## Appendix: Limits of the 45-degree spreading rule

The cone rule replaces three-dimensional heat spreading beneath a small source by one-dimensional conduction through a widening cone. For a circular source on a deep substrate, a cone half-angle of 45° gives a resistance $4/\pi$ times that of an isothermal disc and $3\pi/8$ times the mean resistance of a disc with uniform flux. The angle that removes the discrepancy depends on the flux distribution and, for uniform flux, on the substrate thickness. Both dependences are derived below.

### 1. Premises and conventions

A substrate of constant, isotropic conductivity $k$ fills $0<z<t$ and is laterally unbounded. Heat $Q$ enters steadily through the disc $r<a$ of the surface $z=0$. The rest of that surface is adiabatic, and the base $z=t$ is held at a fixed temperature. The symbol $\theta$ denotes temperature above the base. It is bounded, satisfies $\nabla^2\theta=0$ and tends to zero far from the disc. For the half-space, $t\to\infty$, the reference is the temperature at infinity.

The resistance is $R=\theta_{\rm s}/Q$, where $\theta_{\rm s}$ is a stated source temperature:

- for an isothermal disc, its common temperature $\theta_0$;
- for uniform flux $q=Q/(\pi a^2)$, the area mean $\bar\theta$ over the disc, or the centre value where stated.

The cone half-angle $\phi$ is measured from the surface normal. The abbreviations are $s=\tan\phi$ and $\tau=t/a$.

### 2. The cone rule

The rule assumes that at depth $z$ the heat $Q$ crosses a disc of radius $a+sz$ uniformly, and that each such disc is isothermal. A layer of thickness $dz$ then contributes $dz/[\pi k(a+sz)^2]$, so that

$$
R_{\rm cone}=\int_0^t\frac{dz}{\pi k(a+sz)^2}
=\frac{1}{\pi k s}\left(\frac1a-\frac1{a+st}\right)
=\frac{t}{\pi k a\,(a+st)} .
$$

For fixed $s>0$ the deep limit is

$$
R_{\rm cone}\to\frac{1}{\pi k a s}\qquad(t\to\infty),
$$

which equals $1/(\pi ka)$ at 45°, where $s=1$.

### 3. Isothermal disc on a half-space

A point source of strength $dQ$ on the adiabatic surface of a half-space sends its heat evenly through hemispheres of area $2\pi d^2$. Integrating the flux from infinity to the distance $d$ gives $d\theta=dQ/(2\pi k d)$. A surface flux $q(r)$ therefore produces

$$
\theta(P)=\frac{1}{2\pi k}\int_{r<a}\frac{q\,dA}{d},
$$

where $d$ is the distance from $P$ to the element $dA$.

Take the trial flux $q=C/\sqrt{a^2-r^2}$ and a point $P$ inside the disc. In polar coordinates centred on $P$, $dA/d$ becomes $dd\,d\psi$. Two opposite directions together form a full chord through $P$, so the chord angle $\psi$ runs from $0$ to $\pi$. Let $l$ be the position along a chord with end points $l_1<l_2$. The intersecting-chords theorem gives $a^2-r^2=(l-l_1)(l_2-l)$ on the chord, and

$$
\int_{l_1}^{l_2}\frac{dl}{\sqrt{(l-l_1)(l_2-l)}}=\pi
$$

for every chord. Hence

$$
\theta(P)=\frac{C}{2\pi k}\int_0^\pi \pi\,d\psi=\frac{\pi C}{2k}.
$$

This value does not depend on $P$, so the trial flux is that of an isothermal disc, with $\theta_0=\pi C/(2k)$. The total heat is

$$
Q=\int_0^a\frac{2\pi r\,C}{\sqrt{a^2-r^2}}\,dr=2\pi Ca .
$$

Division gives

$$
R_{\rm iso}=\frac{1}{4ka}.
$$

**Approach to the deep limit.** Let $\theta_\infty$ be the half-space solution just found and $\theta_t$ the solution for a slab of thickness $t$, both with the value $\theta_0$ on the disc. Every source element is at least $t$ away from the plane $z=t$. On that plane, therefore,

$$
0<\theta_\infty\le\frac{4ka\theta_0}{2\pi kt}=m\,\theta_0,\qquad m=\frac{2a}{\pi t}.
$$

Take $t>2a/\pi$, so that $m<1$, and define $u=(\theta_\infty-m\theta_0)/(1-m)$. On the disc $u=\theta_t=\theta_\infty=\theta_0$. On the base $u\le0=\theta_t<\theta_\infty$. Far away in the lateral direction $u$ tends to a negative value, while the other two tend to zero.

Even reflection in $z=0$ turns the adiabatic surface into interior points. The maximum principle then gives $u\le\theta_t\le\theta_\infty$ throughout the slab. Since the three functions coincide on the disc, the one that is lower beneath it carries more heat. The heat flows thus obey $Q_\infty\le Q_t\le Q_\infty/(1-m)$, or

$$
\left(1-\frac{2a}{\pi t}\right)\frac{1}{4ka}\le R_{\rm iso}(t)\le\frac1{4ka}.
$$

The slab resistance tends to $1/(4ka)$ as $t\to\infty$.

### 4. Uniform flux on a half-space

**Centre.** At the disc centre $\int dA/d=\int_0^a2\pi\,dr=2\pi a$. The centre temperature is $qa/k$, and the resistance based on it is

$$
R_{\rm centre}=\frac{qa/k}{\pi a^2q}=\frac{1}{\pi ka}.
$$

The deep limit of the 45-degree rule thus coincides with the centre resistance for uniform flux.

**Mean.** Consider first a disc of radius $\rho$ with the same flux $q$. Seen from a point on its edge, a chord at angle $\psi$ to the inward diameter has length $2\rho\cos\psi$. The edge temperature is

$$
\theta_{\rm edge}(\rho)=\frac{q}{2\pi k}\int_{-\pi/2}^{\pi/2}2\rho\cos\psi\,d\psi=\frac{2q\rho}{\pi k}.
$$

Define the double integral

$$
E(\rho)=\int q\,\theta\,dA=\frac{q^2}{2\pi k}\iint\frac{dA\,dA'}{d},
$$

with both elements in the disc of radius $\rho$. Adding a ring of area $2\pi\rho\,d\rho$ changes $E$ twice by the same amount, because the integrand is symmetric in the two elements. Therefore

$$
\frac{dE}{d\rho}=2\cdot2\pi\rho\,q\,\theta_{\rm edge}(\rho)=\frac{8q^2\rho^2}{k},
\qquad E(a)=\frac{8q^2a^3}{3k}.
$$

The mean temperature is $\bar\theta=E(a)/(\pi a^2q)=8qa/(3\pi k)$. Division by $Q=\pi a^2q$ gives

$$
R_{\rm mean}=\frac{8}{3\pi^2ka}.
$$

### 5. Deep-substrate comparison

With $s=1$ the two ratios are

$$
\frac{1/(\pi ka)}{1/(4ka)}=\frac4\pi,\qquad
\frac{1/(\pi ka)}{8/(3\pi^2ka)}=\frac{3\pi}{8}.
$$

The rule lies 27 percent above the isothermal-disc resistance and 18 percent above the uniform-flux mean.

Equating the general deep limit $1/(\pi kas)$ to each resistance gives the matching tangents:

| Source temperature | Deep resistance | Matching $\tan\phi$ | $\phi$ in degrees |
|---|---|---|---|
| Isothermal disc | $1/(4ka)$ | $4/\pi$ | 51.9 |
| Uniform flux, mean | $8/(3\pi^2ka)$ | $3\pi/8$ | 49.7 |
| Uniform flux, centre | $1/(\pi ka)$ | $1$ | 45 |

One substrate and one source radius thus require three different cone angles, according to the flux distribution and the temperature chosen to represent the source.

### 6. Uniform flux on a slab of finite thickness

The functions $J_0(\lambda r)\sinh[\lambda(t-z)]$ satisfy Laplace's equation and vanish on the base. Their superposition

$$
\theta(r,z)=\frac{qa}{k}\int_0^\infty J_1(\lambda a)J_0(\lambda r)
\frac{\sinh[\lambda(t-z)]}{\lambda\cosh(\lambda t)}\,d\lambda
$$

has the surface flux

$$
-k\left.\frac{\partial\theta}{\partial z}\right|_{z=0}
=qa\int_0^\infty J_1(\lambda a)J_0(\lambda r)\,d\lambda .
$$

By the Weber–Schafheitlin integral this equals $q$ for $r<a$ and zero for $r>a$, as required. The disc average of $J_0(\lambda r)$ is $2J_1(\lambda a)/(\lambda a)$. With $x=\lambda a$, the dimensionless mean resistance $g(\tau)=\pi ka\,R_{\rm mean}(t)$ becomes

$$
g(\tau)=2\int_0^\infty\frac{J_1^2(x)}{x^2}\tanh(x\tau)\,dx .
$$

As $\tau\to\infty$ the hyperbolic tangent rises monotonically to 1. The integral then describes the half-space of Section 4, so $g(\infty)=8/(3\pi)$. Subtracting the finite-thickness integral from this limit gives the rapidly convergent form

$$
g(\tau)=\frac{8}{3\pi}-4\int_0^\infty\frac{J_1^2(x)}{x^2}\,
\frac{e^{-2x\tau}}{1+e^{-2x\tau}}\,dx .
$$

In the same units the cone rule reads $\pi kaR_{\rm cone}=\tau/(1+s\tau)$. Setting this equal to $g$ yields the tangent that reproduces the uniform-flux mean at thickness $\tau$:

$$
s_{\rm m}(\tau)=\frac1{g(\tau)}-\frac1\tau .
$$

Its deep limit is $3\pi/8$, in agreement with Section 5.

**Thin limit.** The Bessel derivative relations give $(J_0^2+J_1^2)'=-2J_1^2/x$, and hence $2\int_0^\infty J_1^2\,dx/x=1$. The relative reduction below the one-dimensional resistance $t/(\pi ka^2)$ is therefore

$$
1-\frac{g(\tau)}{\tau}
=2\int_0^\infty\frac{J_1^2(x)}{x}\left[1-\frac{\tanh(x\tau)}{x\tau}\right]dx .
$$

Put $u=x\tau$ and $y=u/\tau$, and divide by $\tau$:

$$
\frac1\tau\left(1-\frac{g}{\tau}\right)
=2\int_0^\infty yJ_1^2(y)\,\frac{1-\tanh(u)/u}{u^2}\,du .
$$

The factor $yJ_1^2(y)$ is bounded, and for large $y$ it approaches $(1-\sin2y)/\pi$. The other factor is integrable. As $\tau\to0$, the oscillating part vanishes by the Riemann–Lebesgue lemma and the remainder converges by dominated convergence. The limit is

$$
c=\frac2\pi\int_0^\infty\frac{1-\tanh(u)/u}{u^2}\,du .
$$

To evaluate it, use the partial fractions $\tanh(u)/u=\sum_{n\ge0}2/(u^2+b_n^2)$ with $b_n=(n+\tfrac12)\pi$. At $u=0$ they give $1=\sum_{n\ge0}2/b_n^2$. Subtraction gives

$$
\frac{1-\tanh(u)/u}{u^2}=\sum_{n\ge0}\frac{2}{b_n^2(u^2+b_n^2)} .
$$

All terms are positive and may be integrated one by one:

$$
\int_0^\infty\frac{1-\tanh(u)/u}{u^2}\,du
=\sum_{n\ge0}\frac{\pi}{b_n^3}
=\frac{8}{\pi^2}\sum_{n\ge0}\frac1{(2n+1)^3}
=\frac{7\zeta(3)}{\pi^2}.
$$

Here the sum over odd integers is $7\zeta(3)/8$. Consequently

$$
g(\tau)=\tau\,[1-c\tau+o(\tau)],\qquad
s_{\rm m}(\tau)\to c=\frac{14\,\zeta(3)}{\pi^3}\qquad(\tau\to0).
$$

The value of $c$ is 0.543, which corresponds to an angle of 28.5°. The deep tangent is 1.18. Since these limits differ, no fixed cone angle reproduces the uniform-flux mean at every thickness.

The 45-degree rule has the thin expansion $\tau(1-\tau+\dots)$. Because $c<1$, it underestimates the mean resistance of a sufficiently thin slab. Because $3\pi/8>1$, it overestimates that of a sufficiently deep one. The integrals give the following values:

| $t/a$ | Uniform-flux mean, $g$ | Rule with $\tan\phi=1$ | Matching $\tan\phi$ |
|---|---|---|---|
| 1/4 | 0.216 | 0.200 | 0.621 |
| 1 | 0.545 | 0.500 | 0.834 |
| 2 | 0.682 | 0.667 | 0.966 |
| 3 | 0.735 | 0.750 | 1.03 |
| 10 | 0.814 | 0.909 | 1.13 |

The matching tangent is below 1 at $t=2a$ and above 1 at $t=3a$. Since $g$ is continuous, the 45-degree rule agrees with the uniform-flux mean at some thickness between these two.

The matching cone angle rises with thickness from near its thin limit of 28.5° towards its deep limit of 49.7°, and crosses 45° between $t=2a$ and $t=3a$. The curve is $\phi=\arctan s_{\rm m}(\tau)$ for uniform flux, plotted against $\tau=t/a$ on a logarithmic axis; in this dimensionless form it holds for any $k$ and $a$.

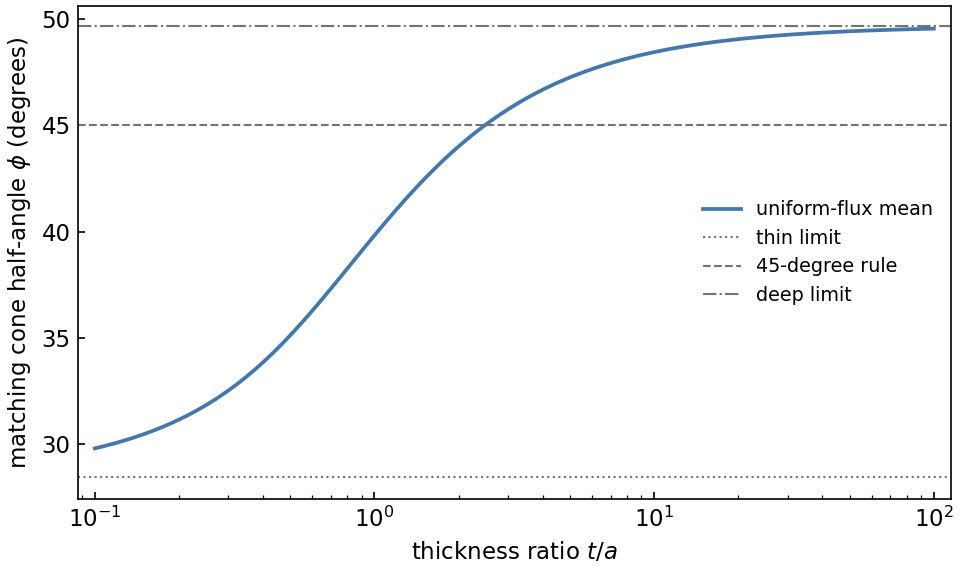

### 7. Numerical illustration: a laser chip on a thick copper block

The model laser chip releases 10 W through a circular footprint of radius 0.5 mm. The copper block is represented by a laterally unbounded slab of thickness 10 mm with an assumed conductivity of 400 W/(m K). Contact resistance at the chip is set to zero. The results belong to this model and rest on the assumed conductivity.

The thickness ratio is $\tau=$ 20, and the integral of Section 6 gives $g=$ 0.832. The resistances and the corresponding temperature rises above the base are:

| Description | $R$ in K/W | Rise in K |
|---|---|---|
| Uniform flux, mean, finite block | 1.32 | 13.2 |
| Isothermal disc, lower bound, finite block | 1.21 | 12.1 |
| Isothermal disc, upper bound, finite block | 1.25 | 12.5 |
| Rule with $\tan\phi=1$, finite block | 1.52 | 15.2 |
| Rule with $\tan\phi=1$, deep limit | 1.59 | 15.9 |

At this thickness the 45-degree rule exceeds the uniform-flux mean by 14.5 percent. It exceeds the isothermal-disc resistance by between 21.3 and 25.2 percent.

The tangent that matches the uniform-flux mean of this block is 1.15, an angle of 49.1°. Using the deep-limit tangent $3\pi/8$ instead gives 1.30 K/W, which is 2.07 percent below the mean resistance of the finite block.